# The fourth-rank axial operator equivalent by symmetrisation

At each prompt marked **Predict**, work out an answer before reading on.

## 1. Premises

Angular momenta are measured in units of $\hbar$, so that $[J_a,J_b]=i\epsilon_{abc}J_c$, with a sum over the repeated index. Write $J_\pm=J_x\pm iJ_y$ and $X=J(J+1)$. We work within one multiplet of integer or half-integer $J$, whose states $|m\rangle$, with $m=-J,\dots,J$, obey

$$J_z|m\rangle=m|m\rangle,\qquad J_\pm|m\rangle=\sqrt{X-m(m\pm1)}\,|m\pm1\rangle .$$

We seek an operator built from $\mathbf J$ whose matrix elements in the multiplet are proportional to those of

$$Q(\mathbf r)=35z^4-30z^2r^2+3r^4=8r^4P_4(\cos\theta).$$

Here $P_4$ is the Legendre polynomial, so $Q$ is a constant times $r^4Y_{40}$.

The coordinates commute and the components of $\mathbf J$ do not, so the replacement $\mathbf r\to\mathbf J$ needs an ordering rule. For a product of four linear factors, define the **symmetrisation** $\mathcal S$ as the average over all permutations $\pi$:

$$\mathcal S\Big[\prod_{k=1}^4(\mathbf e_k\cdot\mathbf r)\Big]=\frac1{4!}\sum_\pi(\mathbf e_{\pi(1)}\cdot\mathbf J)\cdots(\mathbf e_{\pi(4)}\cdot\mathbf J).$$

The right side is symmetric in the vectors $\mathbf e_k$ and linear in each of them, so the rule extends to a linear map on homogeneous quartic polynomials. The vectors may be complex. When factors repeat, every distinct ordering occurs equally often, and it suffices to average over the distinct orderings. The operator to be found is

$$O_4^0=\mathcal S[Q].$$

## 2. Symmetrisation preserves the rank

> **Predict.** Compare the action of the orbital operator $\boldsymbol\ell=-i\,\mathbf r\times\nabla$ on a coordinate with the commutator of $\mathbf J$ with one of its own components. What follows for $\mathcal S[Q]$?

The two actions have the same form:

$$\ell_a x_b=i\epsilon_{abc}x_c,\qquad [J_a,J_b]=i\epsilon_{abc}J_c .$$

Both obey the product rule: on a product of four factors they give four terms, each with one factor transformed. Transforming one factor at a time and then averaging over orderings gives the same terms as averaging first. Hence, for any homogeneous quartic polynomial $p$,

$$[J_a,\mathcal S[p]]=\mathcal S[\ell_a p].$$

The nine polynomials $r^4Y_{4q}$ transform under $\ell_z$ and $\ell_\pm$ as an angular momentum 4. Their images under $\mathcal S$ therefore satisfy the commutation relations that define a spherical tensor of rank 4, and $O_4^0$ is its $q=0$ component.

## 3. Reduction to ladder operators

> **Predict.** Which variables make every ordering diagonal in $m$?

Take $u=x+iy$ and $v=x-iy$, which map to $J_+$ and $J_-$. Since $r^2=z^2+uv$,

$$Q=8z^4-24z^2uv+3u^2v^2. \tag{1}$$

Each term contains as many raising as lowering factors, so each ordering returns $|m\rangle$ to itself. We may thus represent each symmetrised operator by its eigenvalue on $|m\rangle$. The first term has a single ordering, and $\mathcal S[z^4]=m^4$.

For the other two terms, put $Y=X-m^2$. A step up from $m$ and back, $J_-J_+$, and a step down and back, $J_+J_-$, have the eigenvalues

$$a=X-m(m+1)=Y-m,\qquad b=X-m(m-1)=Y+m .$$

## 4. The mixed term

> **Predict.** How many distinct orderings do $J_z,J_z,J_+,J_-$ have? What does a $J_z$ contribute when it stands between the two ladder operators?

There are $4!/2!=12$ orderings. In six of them $J_+$ acts before $J_-$, and the ladder operators supply the factor $a$. A $J_z$ between them acts on $|m+1\rangle$ and gives $m+1$, while a $J_z$ outside them gives $m$.

Three of the six have both $J_z$ outside, two have one between, and one has both between. Their sum is

$$a\,[3m^2+2m(m+1)+(m+1)^2]=a\,(6m^2+4m+1).$$

In the other six $J_-$ acts first, the intermediate state is $|m-1\rangle$, and the sum is $b\,(6m^2-4m+1)$. With $a+b=2Y$ and $a-b=-2m$, all twelve add up to $2Y(6m^2+1)-8m^2$. Dividing by 12 and inserting $Y=X-m^2$ gives

$$\mathcal S[z^2uv]=Xm^2-m^4+\tfrac16X-\tfrac56m^2. \tag{2}$$

## 5. The transverse term

> **Predict.** List the walks of two steps up and two steps down that start at $m$. What weight does each carry?

There are six walks. Each link of the ladder is crossed as often upward as downward, and each such pair of crossings supplies the square of the link's matrix element. For the links from $m+1$ to $m+2$ and from $m-1$ to $m-2$ these squares are

$$a'=X-(m+1)(m+2)=Y-3m-2,$$

$$b'=X-(m-1)(m-2)=Y+3m-2 .$$

| Steps, in the order they act | Weight |
|---|---|
| up, up, down, down | $aa'$ |
| up, down, up, down | $a^2$ |
| up, down, down, up | $ab$ |
| down, up, up, down | $ab$ |
| down, up, down, up | $b^2$ |
| down, down, up, up | $bb'$ |

A walk that would leave the multiplet contains a vanishing factor, such as $a=0$ at $m=J$, so the weights hold at the ends of the ladder too.

The middle four weights sum to $(a+b)^2=4Y^2$. In the remaining two the terms odd in $m$ cancel:

$$aa'+bb'=2Y^2-4Y+6m^2 .$$

The average of the six is $Y^2-\tfrac23Y+m^2$, that is,

$$\mathcal S[u^2v^2]=(X-m^2)^2-\tfrac23X+\tfrac53m^2. \tag{3}$$

## 6. Assembly

> **Predict.** The unsymmetrised substitution $z\to J_z$, $r^2\to X$ gives $N=35J_z^4-30XJ_z^2+3X^2$. Which extra terms do (2) and (3) produce?

Insert (2) and (3) into (1) and collect coefficients:

- $m^4$: $8+24+3=35$
- $Xm^2$: $-24-6=-30$
- $X^2$: $3$
- $m^2$: $20+5=25$
- $X$: $-4-2=-6$

The eigenvalue of $O_4^0$ on $|m\rangle$ is therefore

$$w(J,m)=35m^4-(30X-25)m^2+3X^2-6X .$$

The states $|m\rangle$ span the multiplet, so we obtain the operator identity

$$\boxed{O_4^0=35J_z^4-[30X-25]J_z^2+3X^2-6X} \tag{4}$$

The ordering of the factors contributes $O_4^0-N=25J_z^2-6X$.

## 7. The trace

> **Predict.** Which of $N$ and $O_4^0$ has zero trace for every $J$?

We need the sums

$$\sum_m m^2=\frac{(2J+1)X}{3},\qquad \sum_m m^4=\frac{(2J+1)X(3X-1)}{15}.$$

Both hold for $J=0$ and $J=\tfrac12$. When $J$ rises by one, their right sides grow by $2(J+1)^2$ and $2(J+1)^4$, which are the contributions of the two new states. They thus hold for all $J$ by induction, and

$$\frac{\operatorname{Tr}O_4^0}{2J+1}=\frac{7X(3X-1)}{3}-\frac{(30X-25)X}{3}+3X^2-6X=0 .$$

The $X^2$ terms cancel as $7-10+3$, and the $X$ terms as $-\tfrac73+\tfrac{25}3-6$. The ordering terms have the mean value $\tfrac{25}{3}X-6X=\tfrac73X$, so $N$ has the mean value $-\tfrac73X$ and is not traceless for $J>0$.

## 8. Small angular momenta

> **Predict.** What is the smallest $J$ for which $O_4^0$ is not the zero operator?

For the four lowest values of $J$, the eigenvalue factorises:

| $J$ | $w(J,m)$ |
|---|---|
| $0$ | $5m^2(7m^2+5)$ |
| $\tfrac12$ | $\tfrac5{16}(4m^2-1)(28m^2+9)$ |
| $1$ | $35m^2(m^2-1)$ |
| $\tfrac32$ | $\tfrac{35}{16}(4m^2-1)(4m^2-9)$ |

Each polynomial is zero at every allowed $m$, so **$O_4^0$ vanishes identically for $J<2$**. This agrees with the triangle condition $2J\ge4$ for a rank-4 tensor acting within a multiplet. Conversely, setting $m=J$ gives

$$w(J,J)=8J^4-24J^3+22J^2-6J=2J(J-1)(2J-1)(2J-3),$$

which is positive for $J\ge2$. The operator first survives at $J=2$.

## 9. The equivalence

For electrons at positions $\mathbf r_i$, the sum $V=\sum_iQ(\mathbf r_i)$ is also the $q=0$ component of a rank-4 tensor. By the Wigner–Eckart theorem, the matrix elements of any such component within one multiplet equal the same Clebsch–Gordan coefficients times a constant independent of the projections. For $J\ge2$ the constant of $O_4^0$ is nonzero, so we may divide by it. If the electrons share one radial function, with fourth moment $\langle r^4\rangle$, then within the multiplet

$$V=\beta_J\langle r^4\rangle\,O_4^0. \tag{5}$$

One nonzero matrix element fixes the number $\beta_J$. The same argument applies to a one-electron orbital momentum $l$ and to a total orbital momentum $L$, with constants $\beta_l$ and $\beta_L$.

## 10. Illustration: Pr³⁺ with J = 4 in LaCl₃

We model the ion as two $4f$ electrons ($l=3$) in Russell–Saunders coupling, with $L=5$, $S=1$ and $J=4$. We represent the crystal field by the single term $H=AV$, treated to first order within this multiplet, with the assumed strength $A\langle r^4\rangle$ = −5 meV. The resulting shifts belong to this model and are not measured levels of the crystal.

> **Predict.** Which states make it easiest to pass from $\beta_l$ to $\beta_L$ and then to $\beta_J$?

Use the state of highest projection at each stage.

**One electron.** For $m_l=3$ the angular density is proportional to $\sin^6\theta$, which gives $\langle\cos^2\theta\rangle=\tfrac19$ and $\langle\cos^4\theta\rangle=\tfrac1{33}$. Hence

$$\frac{\langle Q\rangle}{\langle r^4\rangle}=\frac{35}{33}-\frac{30}{9}+3=\frac8{11}=\beta_l\,w(3,3).$$

With $w(3,3)$ = 180, we find $\beta_l$ = 0.00404.

**Two electrons.** The triplet's orbital state with $M_L=5$ is the antisymmetrised product of $m_l=3$ and $m_l=2$. The one-electron expectation values add, so

$$\beta_L\,w(5,5)=\beta_l\,[w(3,3)+w(3,2)].$$

With $w(3,2)$ = -420 and $w(5,5)$ = 2520, this gives $\beta_L$ = −3.85 × 10⁻⁴.

**Coupling to the spin.** In the basis $|M_L,M_S\rangle$, the state with $J=m=4$ is

$$c_5|5,-1\rangle+c_4|4,0\rangle+c_3|3,1\rangle .$$

It is annihilated by $L_++S_+$, which requires $\sqrt2\,c_5+\sqrt{10}\,c_4=0$ and $\sqrt2\,c_4+\sqrt{18}\,c_3=0$. The squared coefficients are therefore in the ratio $45:9:1$. Since $V$ does not act on spin, there are no cross terms, and

$$\beta_J\,w(4,4)=\beta_L\,\frac{45\,w(5,5)+9\,w(5,4)+w(5,3)}{55}.$$

Here $w(5,4)$ = -2520, $w(5,3)$ = -2520 and $w(4,4)$ = 840, so $\beta_J$ = −7.35 × 10⁻⁴.

By (5), $H=B\,O_4^0$ with $B=\beta_JA\langle r^4\rangle$ = 0.00367 meV.

> **Predict.** Into how many levels do the nine states split, and where is their mean?

Equation (4) is even in $J_z$ and traceless. With $X=20$ it gives a singlet and four doublets with zero mean shift. The last column shows what the unsymmetrised $N$ would give with the same $B$.

| $m$ | $w(4,m)$ | Shift from $B\,O_4^0$ (meV) | Shift from $BN$ (meV) |
|---|---|---|---|
| $0$ | 1080 | 3.97 | 4.41 |
| $\pm1$ | 540 | 1.98 | 2.33 |
| $\pm2$ | -660 | -2.42 | -2.35 |
| $\pm3$ | -1260 | -4.63 | -5.01 |
| $\pm4$ | 840 | 3.09 | 2.06 |

Using $N$ would displace the mean by $-\tfrac73XB$ = −0.171 meV and reverse the order of the $\pm1$ and $\pm4$ doublets. With the symmetrised operator, the model's lowest level is the $m=\pm3$ doublet and its highest is the $m=0$ singlet, 8.60 meV above it.

Which states does the ordering of the factors affect most? The plot shows the shifts from $B\,O_4^0$ and $BN$ against $m$ for $J=4$ and $B$ = 0.00367 meV, with the quartic polynomials drawn as curves through the nine allowed values. Their difference $B(25m^2-6X)$ is largest at the ends of the ladder: it raises the $\pm4$ doublet by 1.03 meV and lowers the $\pm1$ doublet by 0.35 meV, enough to exchange their order.

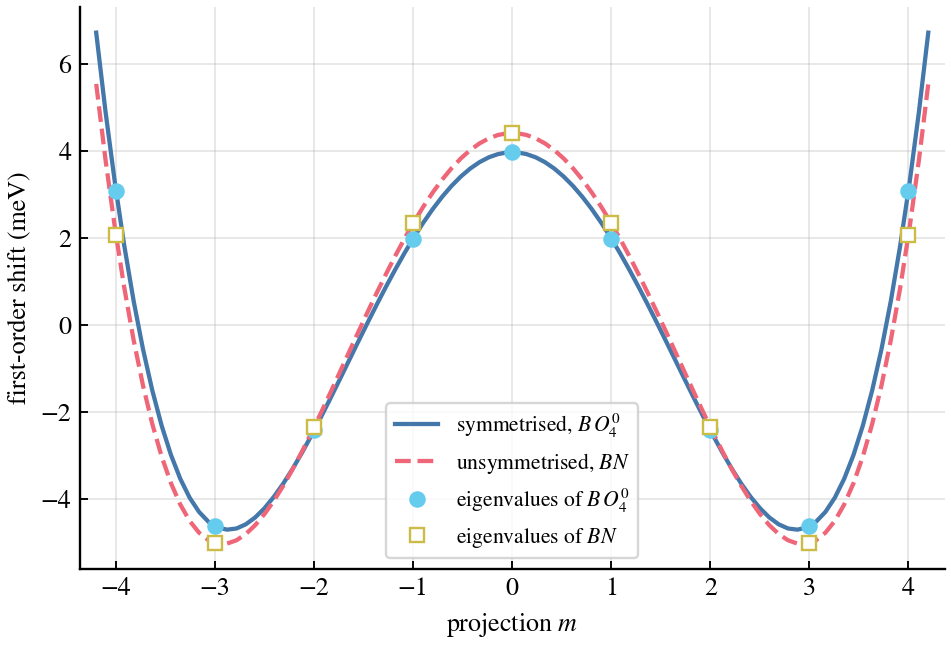

